# From cubic elastic constants to the tensile limit of niobium

For shear on {111}⟨112⟩, a cubic crystal has an unrelaxed modulus $G_u$ and a relaxed modulus $G_r$:

$$G_u=\frac{C_{11}-C_{12}+C_{44}}{3},\qquad G_r=\frac{3C_{44}(C_{11}-C_{12})}{4C_{44}+C_{11}-C_{12}}.$$

For ⟨100⟩ tension of a bcc crystal, a half-sine stress curve that ends at the fcc lattice has the peak

$$P_{max}=\frac{2^{1/3}-1}{\pi}\,E_{100},\qquad E_{100}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The problems below derive these results, then find where an orthorhombic shear cuts the tensile curve short in Nb.

**Conventions.** Tension is positive. Tensor strains are $e_{ij}$, and $\gamma$ is the engineering shear, twice the tensor shear. The crystal is cubic and unstressed at the start, with $C'=(C_{11}-C_{12})/2$ and $K=(C_{11}+2C_{12})/3$. Both of these and $C_{44}$ are positive there. In tension, $P$ is the nominal stress (force per initial area) and $\varepsilon$ the nominal strain (elongation per initial length).

## Problem 1. The unrelaxed shear modulus

Shear a cubic crystal by $\gamma$ on the plane with normal $n=[111]/\sqrt3$ along $m=[11\bar2]/\sqrt6$. Hold every other strain component in the axes of $n$, $m$ and $n\times m$ at zero. Find the modulus.

**Solution.** The strain tensor is $e_{ij}=\tfrac{\gamma}{2}(n_im_j+n_jm_i)$. In the cube axes its components are

$$(e_{xx},e_{yy},e_{zz})=\frac{\gamma}{3\sqrt2}(1,1,-2),\qquad (e_{yz},e_{xz},e_{xy})=\frac{\gamma}{6\sqrt2}(-1,-1,2).$$

The trace is zero. For a traceless strain the cubic energy density reduces to

$$u=C'\sum_i e_{ii}^2+2C_{44}\sum_{i<j}e_{ij}^2 .$$

The two sums are $\gamma^2/3$ and $\gamma^2/12$, so

$$u=\frac{\gamma^2}{2}\,\frac{2C'+C_{44}}{3}.$$

Comparison with $u=\tfrac12G_u\gamma^2$ gives

$$G_u=\frac{C_{11}-C_{12}+C_{44}}{3}.$$

Exchanging $n$ and $m$ leaves $e_{ij}$ unchanged. The same modulus therefore belongs to {112}⟨111⟩ shear.

## Problem 2. The relaxed shear modulus

Now let the other strains adjust until the shear stress $\tau$ on this plane and direction is the sole stress. Find the modulus, the strains that adjust, and the gap between the two moduli.

**Solution.** The stress tensor is $s_{ij}=\tau(n_im_j+n_jm_i)$. It is traceless, so Hooke's law separates into

$$e_{ii}=\frac{s_{ii}}{2C'},\qquad e_{ij}=\frac{s_{ij}}{2C_{44}}\quad(i\neq j).$$

The contraction of stress with strain equals $\tau\gamma$, because $\gamma=2\,n\cdot e\cdot m$. With $\sum_i s_{ii}^2=4\tau^2/3$ and $\sum_{i<j}s_{ij}^2=\tau^2/3$,

$$\tau\gamma=\tau^2\left(\frac{2}{3C'}+\frac{1}{3C_{44}}\right).$$

The ratio $\tau/\gamma$ is the relaxed modulus:

$$\frac1{G_r}=\frac{4}{3(C_{11}-C_{12})}+\frac1{3C_{44}},\qquad G_r=\frac{3C_{44}(C_{11}-C_{12})}{4C_{44}+C_{11}-C_{12}}.$$

To see what has adjusted, project the strain on $n$ and on $m$:

$$e_{nn}=0,\qquad e_{mm}=\frac{\tau}{3\sqrt2}\left(\frac1{C_{44}}-\frac1{C'}\right).$$

The trace is zero, so the strain along $n\times m$ is $-e_{mm}$. In {111}⟨112⟩ shear the spacing of the planes stays fixed and the planes distort within themselves. In {112}⟨111⟩ shear the roles of $n$ and $m$ are exchanged, and $e_{mm}$ becomes a change of the plane spacing.

Subtracting the moduli gives

$$G_u-G_r=\frac{(C_{11}-C_{12}-2C_{44})^2}{3(4C_{44}+C_{11}-C_{12})}\ge 0 .$$

The gap closes when $C_{44}=C'$, the same condition that makes $e_{mm}$ vanish.

## Problem 3. Young's modulus along a cube axis

Pull the crystal along $[001]$ with free lateral faces. Find the initial slope of the stress curve, and write it in terms of $K$ and $C'$.

**Solution.** Let the axial strain be $\varepsilon$ and each lateral strain $e_t$. Zero lateral stress requires

$$(C_{11}+C_{12})e_t+C_{12}\varepsilon=0 .$$

Insert $e_t=-C_{12}\varepsilon/(C_{11}+C_{12})$ into the axial stress $C_{11}\varepsilon+2C_{12}e_t$:

$$E_{100}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The reciprocal splits into a volume part and a shear part:

$$\frac1{E_{100}}=\frac1{9K}+\frac1{3C'} .$$

This relation uses cubic symmetry and free lateral faces. It can therefore be applied to an fcc lattice as well, with the constants of that lattice.

## Problem 4. Where the Bain path ends

Stretching bcc along $[001]$ makes it body-centred tetragonal, with axial edge $c$ and lateral edge $a$. At which strain is the lattice fcc, if its atomic volume then equals that of the initial bcc lattice? What is the axial stress there?

**Solution.** The same lattice has a face-centred cell with edges $\sqrt2a$ along $[110]$, $\sqrt2a$ along $[1\bar10]$, and $c$ along $[001]$. It is fcc when $c=\sqrt2a$.

Let $a_0$ be the initial bcc edge. Equal atomic volume means $ca^2=a_0^3$. Substituting $a=c/\sqrt2$ gives $c^3=2a_0^3$, and the Bain strain is

$$\varepsilon_B=\frac{c}{a_0}-1=2^{1/3}-1 ,$$

which is 0.260.

The stress in a homogeneously strained fcc lattice must share its cubic symmetry, so it is isotropic. The lateral stress is zero, hence the axial stress is zero too. Equal volume is needed at the end point alone. Between the two ends the lateral edges follow the condition of zero lateral stress.

## Problem 5. The half-sine limit

Assume that the path from bcc with free lateral faces reaches this fcc lattice, and that the nominal stress between the two is half a sine wave. Find its peak.

**Solution.** The curve that vanishes at both ends is

$$P(\varepsilon)=P_{max}\sin\frac{\pi\varepsilon}{\varepsilon_B},\qquad 0\le\varepsilon\le\varepsilon_B .$$

Its initial slope is $\pi P_{max}/\varepsilon_B$. By Problem 3 this slope is $E_{100}$, so

$$P_{max}=\frac{\varepsilon_B}{\pi}E_{100}=\frac{2^{1/3}-1}{\pi}E_{100} .$$

The prefactor is 0.0827. The peak lies at $\varepsilon_B/2$. A dead load greater than $P_{max}$ has no equilibrium on this curve, so $P_{max}$ is the tensile limit as long as the lattice stays tetragonal.

## Problem 6. The fcc end is unstable in shear

Use the half-sine curve to find the tetragonal shear constant $C'_f$ of the fcc lattice at $\varepsilon_B$. Take its bulk modulus $K_f$ as positive.

**Solution.** The slope of the nominal curve at the end is

$$\left.\frac{dP}{d\varepsilon}\right|_{\varepsilon_B}=-E_{100}.$$

A Young's modulus of the fcc lattice must refer to the area and length of that lattice. Let $\lambda=1+\varepsilon$. The true stress is $\sigma=PA_0/A$, where $A_0$ and $A$ are the initial and current cross-sections, and the strain increment is $d\lambda/\lambda$. At the end point $P=0$, so the derivative of the area does not contribute. Equal volume gives $A_0/A=\lambda=2^{1/3}$. Thus

$$E_f=\lambda\frac{d\sigma}{d\lambda}=\lambda^2\frac{dP}{d\varepsilon}=-2^{2/3}E_{100}.$$

Apply the last relation of Problem 3 to the fcc lattice:

$$\frac1{3C'_f}=-\frac1{2^{2/3}E_{100}}-\frac1{9K_f}.$$

Both terms on the right are negative. Hence $C'_f=-D$, with

$$D=\frac{3K_f\,2^{2/3}E_{100}}{9K_f+2^{2/3}E_{100}}>0 .$$

## Problem 7. The orthorhombic shear

At some point of the tensile path, stretch the lattice by a small strain $\eta$ along $[110]$ and shorten it by $\eta$ along $[1\bar10]$, with $c$ fixed. Show that the tetragonal lattice becomes unstable against this distortion before it reaches fcc.

**Solution.** The distortion makes the two equal edges $\sqrt2a$ of the face-centred cell unequal, so the lattice becomes face-centred orthorhombic. A quarter turn about $[001]$ maps $\eta$ to $-\eta$. The energy is therefore even in $\eta$, and its change per current volume begins with

$$\Delta u=2C_{66}\,\eta^2 ,$$

which defines $C_{66}(\varepsilon)$ along the path. The axial load does no work because $c$ is fixed, and the lateral faces carry no load. A negative $C_{66}$ thus lets the distortion lower the total energy of crystal and load.

The two ends of the path fix two values:

- **At bcc**, the distortion is the shear $e_{xy}=\eta$ in the cube axes. Its energy is $2C_{44}\eta^2$, so $C_{66}(0)=C_{44}$.
- **At fcc**, $[110]$ and $[1\bar10]$ are themselves cube axes. The energy is $2C'_f\eta^2$, so $C_{66}(\varepsilon_B)=C'_f=-D$.

The first value is positive and the second negative. If $C_{66}$ is continuous, the intermediate value theorem gives a zero between the ends. Beyond the first crossing to negative values the tetragonal lattice is unstable.

## Problem 8. Does the instability precede the peak?

The end values do not fix the strain of the crossing. Compare two assumed interpolations, one linear in $\varepsilon$ and one a half-cosine:

$$C_{66}^{lin}=C_{44}-(C_{44}+D)\frac{\varepsilon}{\varepsilon_B},\qquad C_{66}^{cos}=\frac{C_{44}-D}{2}+\frac{C_{44}+D}{2}\cos\frac{\pi\varepsilon}{\varepsilon_B}.$$

Find the strain and the stress at which each vanishes.

**Solution.** Let $r=C_{44}/D$. The linear form vanishes at

$$\frac{\varepsilon_{lin}}{\varepsilon_B}=\frac{r}{1+r},\qquad P_{lin}=P_{max}\sin\frac{\pi r}{1+r}.$$

The half-cosine vanishes where

$$\cos\frac{\pi\varepsilon_{cos}}{\varepsilon_B}=\frac{1-r}{1+r}.$$

The sine of the same angle gives the stress:

$$P_{cos}=P_{max}\frac{2\sqrt r}{1+r}.$$

At $\varepsilon_B/2$ both forms equal $(C_{44}-D)/2$, and both decrease along the path. The crossing therefore precedes the stress peak if and only if

$$C_{44}<D .$$

A small $C_{44}$ favours the orthorhombic instability.

## Problem 9. Niobium

Apply the chain to bcc Nb. The room-temperature constants are $C_{11}$ = 246.5 GPa, $C_{12}$ = 134.5 GPa and $C_{44}$ = 28.73 GPa (compiled values, D. N. Blaschke). Assume that $K_f$ equals the bulk modulus $K$ of the bcc lattice.

**Solution.** *Shear.* The constants give $C'$ = 56 GPa and $K$ = 172 GPa. For {112}⟨111⟩ shear, Problems 1 and 2 yield

- $G_u$ = 46.9 GPa,
- $G_r$ = 42.5 GPa.

Relaxation lowers the modulus by 9.31 percent. Here $C_{44}<C'$, so for positive $\tau$ in the sense of Problem 2 the spacing of the {112} planes grows. The normal strain is 0.170 times $\gamma$, and it changes sign with $\tau$.

*Tension without orthorhombic distortion.* Problem 3 gives $E_{100}$ = 152 GPa. The half-sine then has its peak of 12.5 GPa at a strain of 0.130.

*The fcc end.* Problem 6 gives $E_f$ = −241 GPa and $D$ = 69.4 GPa. The ratio $r$ is 0.414, so $C_{44}<D$ holds, and both interpolations place the orthorhombic instability before the peak.

| Event on the tensile path | Strain | Nominal stress (GPa) |
|---|---|---|
| $C_{66}=0$, linear form | 0.0761 | 9.97 |
| $C_{66}=0$, half-cosine form | 0.0946 | 11.4 |
| Peak of the half-sine | 0.130 | 12.5 |

The orthorhombic shear thus lowers the tensile limit to 79.6 percent of the half-sine peak with the linear form, and to 91.0 percent with the half-cosine. These limits belong to the model: they rest on the half-sine, the equal volumes and bulk moduli of the two cubic lattices, and the chosen interpolation of $C_{66}$. With the same $D$, the order of the two events would reverse if $C_{44}$ exceeded 69.4 GPa.

The tensile limit of the model is plotted against $C_{44}$ for both interpolations, with $C_{11}$ = 246.5 GPa and $C_{12}$ = 134.5 GPa held fixed, so that $D$ and $P_{max}$ stay constant. Below $C_{44}=D$ the orthorhombic shear sets the limit, which rises with $C_{44}$ and is higher for the half-cosine form. The two curves meet at $C_{44}=D$, and from there on the limit is the half-sine peak of 12.5 GPa.

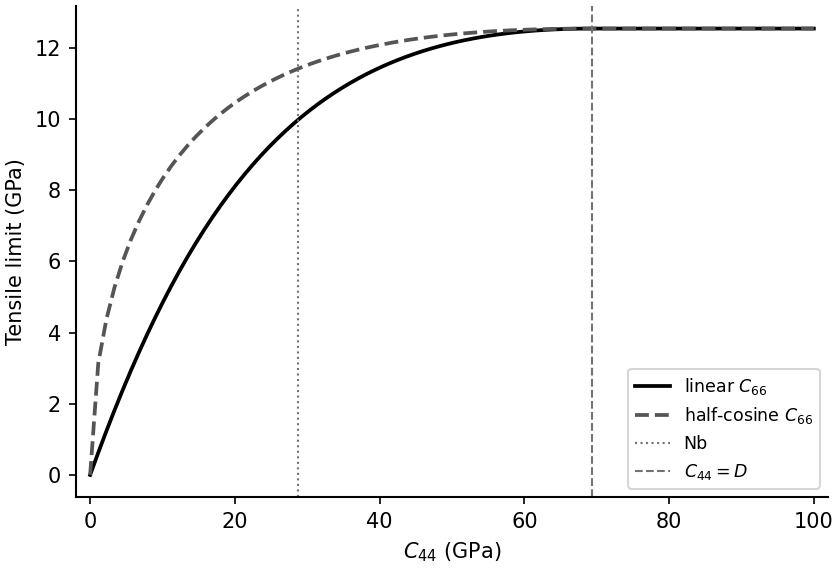

